# Magnon stiffness from penalised spin spirals in bcc Fe

## What I want from the readings

I treat a frozen spin spiral in bcc Fe, with one atom per primitive cell and no spin–orbit coupling. The ground-state moment, $M$ Bohr magnetons per atom, points along $+z$. On site $j$ the transverse moment is a fixed vector $\mathbf u=(u_x,u_y)$ turned about $z$ by the angle $\mathbf q\cdot\mathbf R_j$. The transverse driving field $\mathbf b$ is turned in the same way.

Conventions: $\mathbf u$ is a pure number, counted in Bohr magnetons; $\mathbf b$ is an energy, field times Bohr magneton; time dependence is $e^{-i\omega t}$; energies are per atom; $g=2$.

The run carries a penalty $\tfrac{\lambda}{2}\sum_j|\delta\mathbf m_j|^2$ on the transverse moments, and I take its strength $\lambda$ as unknown. The readings below are made for this exercise and rounded as data are. The field amplitude is 0.5 meV. Each amplitude $u$ has an independent standard error $\sigma_u=$ 0.0001, rounding included. Positive $\hbar\omega$ means a field that rotates counterclockwise seen from $+z$; negative means the opposite sense.

| reading | $q$ (Å⁻¹) | $\hbar\omega$ (meV) | $u$ |
|---|---|---|---|
| 0 | 0 | 0 | 0.0626 |
| 1 | 0.15 | 0 | 0.0527 |
| 2 | 0.25 | 0 | 0.0412 |
| 3 | 0.30 | 0 | 0.0360 |
| 4 | 0.30 | 15 | 0.0481 |
| 5 | 0.30 | −15 | 0.0287 |

I want $\lambda$, the moment $M$ and the spin-wave stiffness $D$ in $\hbar\omega_q=Dq^2$.

## The penalty shifts the inverse response

Let $\mathbf u=\chi\mathbf b$ be the response without penalty. The penalty energy per atom is $\tfrac{\lambda}{2}|\mathbf u|^2$, because turning $\mathbf u$ from site to site keeps its length. Its derivative acts as an extra field $-\lambda\mathbf u$, so

$$\mathbf u=\chi(\mathbf b-\lambda\mathbf u)\quad\Rightarrow\quad \chi_\lambda^{-1}=\chi^{-1}+\lambda .$$

This is an identity of linear response. It holds at each frequency, since the extra field follows $\mathbf u$ without delay.

## The Berry term

To second order the energy of the spiral is $\Delta E=\tfrac12K(q)u^2$. It depends on the length of $\mathbf u$ alone, because a common spin rotation about $z$ costs no energy.

Let $\varphi$ be the angle of $\mathbf u$. Changing it applies $e^{-i\varphi S_z/\hbar}$ to the state, so the term $\langle i\hbar\partial_t\rangle$ in the Lagrangian is $\dot\varphi\langle S_z\rangle$ plus a total time derivative. The electron's moment opposes its spin. Canting therefore raises $\langle S_z\rangle$ from its negative ground-state value, by $\hbar\,\Delta s$ per atom. I write $\Delta s=\tfrac12\gamma u^2$ to second order and drop the constant part of $\langle S_z\rangle$, which gives another total derivative:

$$L=\tfrac{\hbar\gamma}{2}(u_x\dot u_y-u_y\dot u_x)-\tfrac12Ku^2+\mathbf b\cdot\mathbf u .$$

The equations of motion are $\hbar\gamma\dot u_y=Ku_x-b_x$ and $-\hbar\gamma\dot u_x=Ku_y-b_y$. Hence, to first order in $\omega$,

$$\chi^{-1}(\omega)=K+i\omega G,\qquad G=\hbar\gamma\begin{pmatrix}0&1\\-1&0\end{pmatrix}.$$

A free oscillation needs $\det(K+i\omega G)=K^2-(\gamma\hbar\omega)^2=0$. The positive root is the Niu–Kleinman result for the ferromagnet,

$$\hbar\omega_q=\frac{K}{\gamma}=\frac{\Delta E}{\Delta s}.$$

If the local moment keeps its length, $\Delta s=\tfrac12\big(M-\sqrt{M^2-u^2}\big)\to u^2/(4M)$. Then $\gamma=1/(2M)$ and $\hbar\omega_q=2MK$. I use this rigid-moment premise to read $M$ from $\gamma$; the ratio $K/\gamma$ doesn't need it.

## One linear model for six readings

The counterclockwise field is proportional to $(1,i)$. This vector is an eigenvector of $K+\lambda+i\omega G$ with eigenvalue $K+\lambda-\gamma\hbar\omega$. A uniform rotation of all spins costs nothing, so $K(0)=0$. For the wave vectors used I take $K=Aq^2$ as the model. Each reading then gives

$$y\equiv\frac{b}{u}=\lambda+Aq^2-\gamma\hbar\omega .$$

The unknowns $\theta=(\lambda,A,\gamma)$ enter linearly: the static intercept is the penalty, the slope in $q^2$ is the spiral's curvature, and the slope in $\hbar\omega$ is the Berry term. To first order an amplitude error gives

$$\delta y=-\frac{b}{u^2}\,\delta u,\qquad \sigma_y=\frac{y^2}{b}\,\sigma_u .$$

| reading | $y$ (meV) | $\sigma_y$ (meV) |
|---|---|---|
| 0 | 7.987 | 0.013 |
| 1 | 9.488 | 0.018 |
| 2 | 12.136 | 0.029 |
| 3 | 13.889 | 0.039 |
| 4 | 10.395 | 0.022 |
| 5 | 17.422 | 0.061 |

Let $X$ have the rows $(1,\,q^2,\,-\hbar\omega)$ and let $W$ be diagonal with entries $1/\sigma_y^2$. Setting the gradient of $(y-X\theta)^TW(y-X\theta)$ to zero gives

$$\theta=C\,X^TWy,\qquad C=(X^TWX)^{-1}.$$

## How the errors carry through

I hold the weights fixed. Then $\delta\theta=CX^TW\,\delta y$, and with $\langle\delta y\,\delta y^T\rangle=W^{-1}$ the covariance of $\theta$ is $CX^TWXC=C$. The fit gives:

- $\lambda=$ 7.994 ± 0.011 meV
- $A=$ 65.8 ± 0.3 meV Å²
- $\gamma=$ 0.2348 ± 0.0017

The weighted sum of squared residuals is 2.3, below the 3 degrees of freedom left by six readings and three parameters.

For the stiffness $D=A/\gamma$ I have $\delta D/D=\delta A/A-\delta\gamma/\gamma$, so

$$\frac{\sigma_D^2}{D^2}=\frac{C_{AA}}{A^2}+\frac{C_{\gamma\gamma}}{\gamma^2}-\frac{2C_{A\gamma}}{A\gamma}.$$

Here $C_{A\gamma}$ is positive, and the last term lowers the error. Without it I would quote ± 2.4 meV Å²; with it,

**$D=$ 280.4 ± 1.7 meV Å².**

For the moment, $M=1/(2\gamma)$ gives $\sigma_M/M=\sigma_\gamma/\gamma$, so

**$M=$ 2.129 ± 0.016 Bohr magnetons per atom.**

The compiled spin moment of bcc Fe is 2.13 Bohr magnetons per atom (Ekholm 2018), within one standard error of this. As the readings are made up, the agreement tests the consistency of the exercise, not a property of iron.

## Taking the penalty out of the magnon

At $q=$ 0.30 Å⁻¹ the magnon energy is $Dq^2=$ 25.2 ± 0.2 meV. The penalised response has its pole at $(K+\lambda)/\gamma=$ 59.3 meV instead. The difference is $\lambda/\gamma$, so $\lambda$ must be subtracted before the pole is read as a magnon.

The inverse response to the rotating field is plotted against $\hbar\omega$ at $q=$ 0.30 Å⁻¹, with the fitted penalty and with the penalty removed; the points are readings 3 to 5. Subtracting $\lambda$ lowers the line without changing its slope, so its zero, which is the pole, moves from 59.3 meV down to the magnon energy of 25.2 meV. Both zeros lie at higher $\hbar\omega$ than the readings and are reached by extending the fitted line.

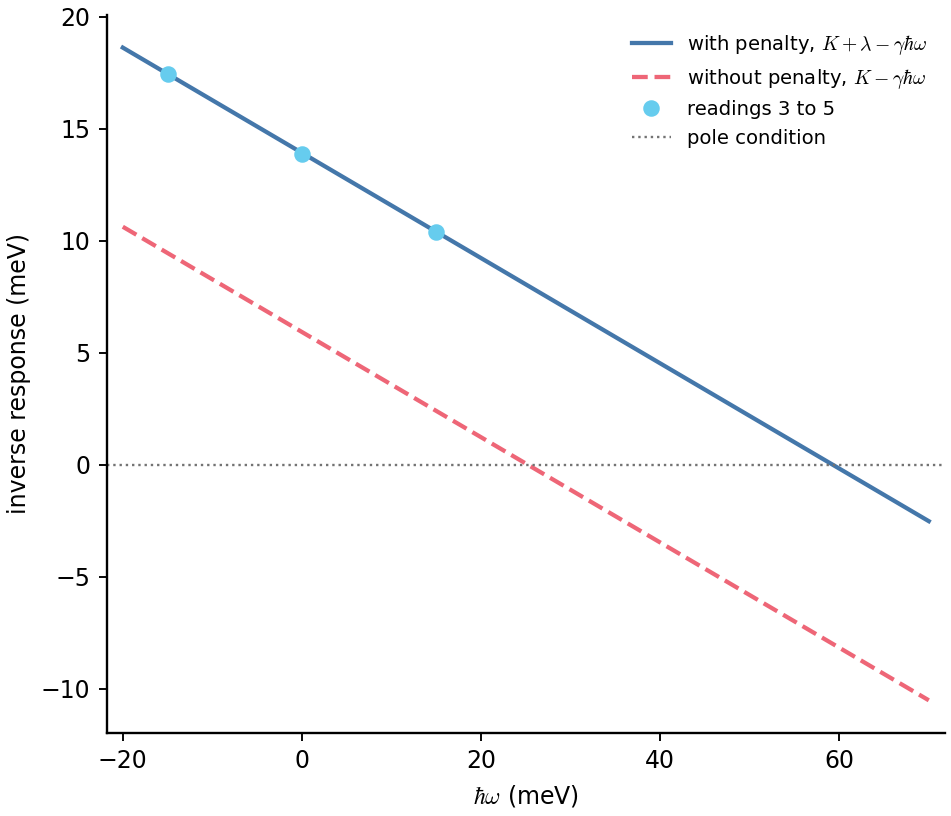

The penalty also costs precision. From the static readings at $q$ and at zero alone, $K=y(q)-y(0)$, and

$$\sigma_K=\frac{\sigma_u}{b}\sqrt{(K+\lambda)^4+\lambda^4}.$$

At fixed $b$ and $\sigma_u$ this grows with $\lambda$. For the fitted $K$ at $q=$ 0.30 Å⁻¹ it is 0.041 meV; with half the penalty it would be 0.020 meV. The uniform response $u=b/\lambda$ doubles when $\lambda$ is halved.